# Boiling limit of a cylindrical wick: solution key

**Question (30 marks).** A cylindrical heat pipe levels the temperature of a wafer furnace. Its evaporator has length $L_e$. A wick saturated with liquid fills the annulus between the vapour core, of radius $r_v$, and the inner wall, of radius $r_i$. Heat enters at the wall, crosses the wick radially and evaporates liquid at $r_v$.

- (a) Derive the heat flow $Q_b$ at which bubbles begin to grow at the wall, using a force balance and the saturation curve. [7]
- (b) Derive it again from extremum principles and chemical potentials. [8]
- (c) State what each route assumes. [4]
- (d) Evaluate $Q_b$ for the model heat pipe below. [4]
- (e) Find the superheat without linearising in pressure, for an ideal vapour. [4]
- (f) Find the limit when the capillary pressure is proportional to the heat flow. [3]

**Conventions.** $Q$ is positive when heat flows inwards, from the wall to the vapour core. $T_i$ is the temperature at $r_i$, and $T_v$ and $p_v$ are the temperature and pressure of the vapour core. The liquid pressure is $p_l$, and the local capillary pressure is $\Delta p_c=p_v-p_l\ge 0$. The surface tension is $\sigma$, the vapour density is $\rho_v$, and $h_{fg}$ is the heat of evaporation per unit mass. The wick, with its liquid, has the effective conductivity $k_{\rm eff}$. A spherical, gas-free vapour embryo of radius $r_n$ sits in the liquid at the wall. The result to be derived is

$$Q_b=\frac{2\pi L_e k_{\rm eff}T_v}{\rho_v h_{fg}\ln(r_i/r_v)}\left(\frac{2\sigma}{r_n}-\Delta p_c\right),\qquad \frac{2\sigma}{r_n}>\Delta p_c .$$

## (a) Force balance and saturation curve [7]

**Conduction across the wick [2].** In the steady state the same heat flow $Q$ crosses every cylinder of radius $r$ between $r_v$ and $r_i$. Fourier's law, with $Q$ positive inwards, gives

$$Q=2\pi rL_e k_{\rm eff}\frac{dT}{dr}.$$

Separating the variables and integrating from $r_v$ to $r_i$,

$$T_i-T_v=\frac{Q}{2\pi L_e k_{\rm eff}}\int_{r_v}^{r_i}\frac{dr}{r}
=\frac{Q\ln(r_i/r_v)}{2\pi L_e k_{\rm eff}}. \tag{1}$$

**Force on the embryo [2].** Cut the embryo through its centre. The excess pressure inside pushes the halves apart with the force $\pi r_n^2(p_b-p_l)$, where $p_b$ is the pressure in the embryo. Surface tension along the rim holds them together with the force $2\pi r_n\sigma$. The two are equal when

$$p_b-p_l=\frac{2\sigma}{r_n}. \tag{2}$$

If $p_b-p_l$ exceeds this value, the embryo expands. Its radius then increases and $2\sigma/r$ falls, so at constant $p_b$ the expansion continues. Equation (2) therefore marks the onset of growth.

With $p_l=p_v-\Delta p_c$, the onset condition becomes

$$p_b-p_v=\frac{2\sigma}{r_n}-\Delta p_c. \tag{3}$$

The capillary pressure lowers the pressure of the liquid around the embryo, and so it lowers the vapour pressure needed for growth.

**Superheat from the saturation curve [2].** Take the vapour in the embryo to be saturated at $T_i$ and the vapour in the core to be saturated at $T_v$, both on the saturation curve of a flat interface. The Clapeyron equation is

$$\frac{dp_{\rm sat}}{dT}=\frac{h_{fg}}{T\,(1/\rho_v-1/\rho_l)},$$

where $\rho_l$ is the liquid density. For $\rho_v\ll\rho_l$ it reduces to $dp_{\rm sat}/dT=\rho_v h_{fg}/T$. To first order in the superheat,

$$p_b-p_v=\frac{\rho_v h_{fg}}{T_v}(T_i-T_v).$$

Together with (3), this gives the superheat at onset:

$$T_i-T_v=\frac{T_v}{\rho_v h_{fg}}\left(\frac{2\sigma}{r_n}-\Delta p_c\right). \tag{4}$$

**Heat flow at onset [1].** Solving (1) for $Q$ and inserting (4) yields

$$Q_b=\frac{2\pi L_e k_{\rm eff}}{\ln(r_i/r_v)}\,(T_i-T_v)
=\frac{2\pi L_e k_{\rm eff}T_v}{\rho_v h_{fg}\ln(r_i/r_v)}\left(\frac{2\sigma}{r_n}-\Delta p_c\right).$$

## (b) Extremum principles and chemical potentials [8]

**Conduction from Dirichlet's principle [3].** Let the wall and the evaporating surface be isothermal, at $T_i$ and $T_v$, and let the ends of the wick be insulated. For constant $k_{\rm eff}$, Dirichlet's principle states that the steady temperature field minimises

$$D[T]=k_{\rm eff}\int|\nabla T|^2\,dV$$

among all fields with these two boundary temperatures. For the steady field $\nabla^2T=0$, so $|\nabla T|^2=\nabla\cdot(T\nabla T)$. The divergence theorem then gives the value at the minimum:

$$D_{\min}=QT_i-QT_v=Q\,(T_i-T_v). \tag{5}$$

The minimum can be found without solving a differential equation. On any radial line, the Cauchy–Schwarz inequality gives

$$(T_i-T_v)^2=\left(\int_{r_v}^{r_i}\sqrt r\,\frac{\partial T}{\partial r}\,\frac{1}{\sqrt r}\,dr\right)^2
\le \ln\frac{r_i}{r_v}\int_{r_v}^{r_i}r\left(\frac{\partial T}{\partial r}\right)^2dr .$$

Since $|\nabla T|^2\ge(\partial T/\partial r)^2$, integration over the angle and the length gives

$$D[T]\ge\frac{2\pi L_e k_{\rm eff}(T_i-T_v)^2}{\ln(r_i/r_v)}.$$

Equality is reached by the admissible field

$$T(r)=T_v+(T_i-T_v)\frac{\ln(r/r_v)}{\ln(r_i/r_v)},$$

for which $r\,dT/dr$ is constant. The bound is therefore $D_{\min}$. Dividing it by $T_i-T_v$, as (5) requires,

$$Q=\frac{2\pi L_e k_{\rm eff}(T_i-T_v)}{\ln(r_i/r_v)}. \tag{6}$$

**Critical embryo from the grand potential [2].** Hold the temperature $T_i$ and the chemical potential of the liquid fixed. Let $p_b$ be the pressure at which vapour at $T_i$ has this chemical potential. Replacing a sphere of liquid of radius $r$ by vapour changes the grand potential by

$$\Delta\Omega(r)=4\pi r^2\sigma-\frac{4\pi}{3}r^3(p_b-p_l).$$

Its derivative,

$$\frac{d\Delta\Omega}{dr}=8\pi r\sigma-4\pi r^2(p_b-p_l),$$

vanishes at the critical radius

$$r_*=\frac{2\sigma}{p_b-p_l}.$$

There the second derivative is $8\pi\sigma-8\pi r_*(p_b-p_l)=-8\pi\sigma<0$, so $r_*$ is a maximum. An embryo larger than $r_*$ lowers the grand potential by growing, and a smaller one lowers it by shrinking. The given embryo reaches the threshold when $r_*=r_n$:

$$p_b=p_l+\frac{2\sigma}{r_n}=p_v+\frac{2\sigma}{r_n}-\Delta p_c. \tag{7}$$

**Superheat from chemical potentials [2].** Write $\mu$ and $s$ for the chemical potential and the entropy per unit mass. Phase equilibrium holds across the meniscus at the vapour core and across the surface of the critical embryo:

$$\mu_v(T_v,p_v)=\mu_l(T_v,p_l),\qquad \mu_v(T_i,p_b)=\mu_l(T_i,p_l).$$

The liquid has the same pressure $p_l$ in both equations. Subtract the first from the second and use $d\mu=-s\,dT+dp/\rho$. To first order,

$$-s_v(T_i-T_v)+\frac{p_b-p_v}{\rho_v}=-s_l(T_i-T_v).$$

No term with the liquid density appears, because the liquid pressure is the same at both interfaces. Equality of the chemical potentials at the meniscus also gives $s_v-s_l=h_{fg}/T_v$, where $h_{fg}$ is the enthalpy difference between vapour at $p_v$ and liquid at $p_l$. Hence

$$\frac{h_{fg}}{T_v}(T_i-T_v)=\frac{p_b-p_v}{\rho_v}. \tag{8}$$

The positive entropy difference makes $p_b$ rise with $T_i$. Heating the wall therefore reduces $r_*$ until it meets $r_n$.

**Heat flow at onset [1].** Equations (7) and (8) give

$$T_i-T_v=\frac{T_v}{\rho_v h_{fg}}\left(\frac{2\sigma}{r_n}-\Delta p_c\right).$$

Insertion into (6) gives

$$Q_b=\frac{2\pi L_e k_{\rm eff}T_v}{\rho_v h_{fg}\ln(r_i/r_v)}\left(\frac{2\sigma}{r_n}-\Delta p_c\right).$$

## (c) What each route assumes [4]

**Both routes [2]:**

- The state is steady, heat crosses the wick by radial conduction, and $k_{\rm eff}$ is constant. The flow of liquid carries no heat across the wick.
- The evaporating surface is at $T_v$, so the interface adds no thermal resistance.
- The liquid pressure is the same at the meniscus and at the wall of one cross-section. $\Delta p_c$ is taken as uniform along the evaporator.
- The embryo is small compared with the wick thickness, so that its temperature is $T_i$. It contains vapour alone, and $\sigma$ is constant.
- The superheat and the pressure difference $p_b-p_v$ are small enough for first-order expansions about the state of the vapour core.

**Route (a) alone [1].** The heat flow is the same through every cylinder and is spread evenly along $L_e$. Both vapours lie on the saturation curve of a flat interface, which leaves out the effect of curvature on vapour pressure. The vapour density is small compared with the liquid density.

**Route (b) alone [1].** The two cylindrical boundaries are isothermal and the ends are insulated. Local phase equilibrium holds across both curved interfaces. The condition $\rho_v\ll\rho_l$ is not needed, since the liquid density drops out of the first-order balance.

## (d) Value for the model heat pipe [4]

The working fluid is a model liquid metal with a monatomic ideal vapour. The vapour temperature is given as 1000 K, and the atomic mass is given as 22.99 amu, that of sodium. All entries in the table are assumed parameters of the model.

| Assumed parameter | Value | Unit |
|---|---|---|
| vapour pressure $p_v$ | 20000 | Pa |
| heat of evaporation $h_{fg}$ | 4 × 10⁶ | J/kg |
| surface tension $\sigma$ | 0.12 | N/m |
| embryo radius $r_n$ | 0.04 | mm |
| pore radius of the screen $r_p$ | 0.08 | mm |
| capillary pressure $\Delta p_c$ | 2000 | Pa |
| evaporator length $L_e$ | 0.1 | m |
| inner wall radius $r_i$ | 10 | mm |
| vapour core radius $r_v$ | 9 | mm |
| effective conductivity $k_{\rm eff}$ | 50 | W/(m K) |

**Vapour density [1].** With atomic mass $m$, the ideal-gas law gives $\rho_v=p_vm/(k_BT_v)$ = 0.0553 kg/m³.

**Pressure difference [1].** The surface term $2\sigma/r_n$ is 6000 Pa. Subtracting the capillary pressure leaves 4000 Pa.

**Superheat [1].** Equation (4) gives $T_i-T_v$ = 18.1 K.

**Boiling limit [1].** With $\ln(r_i/r_v)$ = 0.105, the heat flow at onset is $Q_b$ = 5390 W.

For a perfectly wetting liquid in circular pores, the meniscus can supply at most $2\sigma/r_p$, which is 3000 Pa here. The assumed $\Delta p_c$ lies below this value. Since $\Delta p_c\le2\sigma/r_p$, every embryo with $r_n<r_p$ has a positive boiling limit.

## (e) Superheat without linearising in pressure [4]

Keep $p_l$ fixed and follow the equilibrium of the embryo's vapour as the wall temperature $T$ rises. The differential form of the balance in (b) is

$$\frac{dp_b}{dT}=\frac{\rho_v h_{fg}}{T},\qquad \rho_v=\frac{p_b m}{k_BT}.$$

In this part $\rho_v$ in the differential equation is the density inside the embryo, and $h_{fg}$ is taken as constant. Separation and integration from $(T_v,p_v)$ to $(T_i,p_b)$ give [2]

$$\ln\frac{p_b}{p_v}=\frac{mh_{fg}}{k_B}\left(\frac1{T_v}-\frac1{T_i}\right).$$

Define

$$a=\frac{k_BT_v}{mh_{fg}},\qquad x=\frac{1}{p_v}\left(\frac{2\sigma}{r_n}-\Delta p_c\right).$$

By (7), $p_b/p_v=1+x$. Solving for $T_i$, with $a\ln(1+x)<1$, gives [1]

$$T_i-T_v=T_v\,\frac{a\ln(1+x)}{1-a\ln(1+x)}
=T_v\left[ax-a\left(\tfrac12-a\right)x^2+\dots\right].$$

The first term is the superheat (4), because $ax=(2\sigma/r_n-\Delta p_c)/(\rho_vh_{fg})$ with $\rho_v$ taken in the vapour core. For $a<1/2$ the second term reduces the superheat.

In the model, $a$ = 0.0904 and $x$ = 0.200. The superheat becomes 16.8 K, and the corresponding heat flow from (6) is 5000 W. The linear formula exceeds this value by 7.9 %. [1]

The plot below shows both heat flows against the embryo radius, with $\Delta p_c$ fixed at 2000 Pa and the other parameters as in (d). Both fall as $r_n$ grows. The linear formula lies above the other result throughout, and the gap widens towards small embryos, where the pressure difference is no longer small compared with $p_v$.

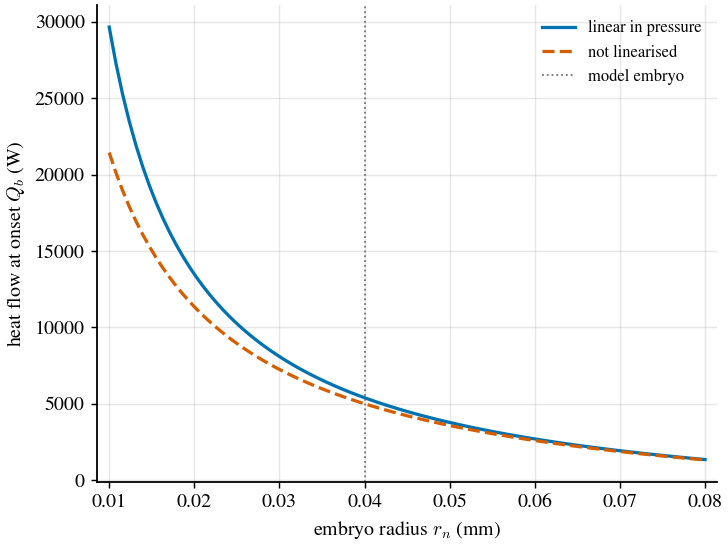

## (f) Capillary pressure proportional to the heat flow [3]

Let the capillary pressure balance a flow loss proportional to the load, $\Delta p_c=\beta Q$ with constant $\beta$. Write the boiling limit as

$$Q_b=C\left(\frac{2\sigma}{r_n}-\Delta p_c\right),\qquad C=\frac{2\pi L_ek_{\rm eff}T_v}{\rho_vh_{fg}\ln(r_i/r_v)}.$$

At onset $\Delta p_c=\beta Q_b$, so $Q_b$ stands on both sides [1]:

$$Q_b=C\left(\frac{2\sigma}{r_n}-\beta Q_b\right).$$

Collecting the terms in $Q_b$ gives [1]

$$Q_b=\frac{C}{1+\beta C}\,\frac{2\sigma}{r_n}.$$

For an assumed $\beta$ of 0.4 Pa/W, the linear model gives $Q_b$ = 5250 W. The capillary pressure at this load is 2100 Pa, which is below the largest value the model pores can supply. [1]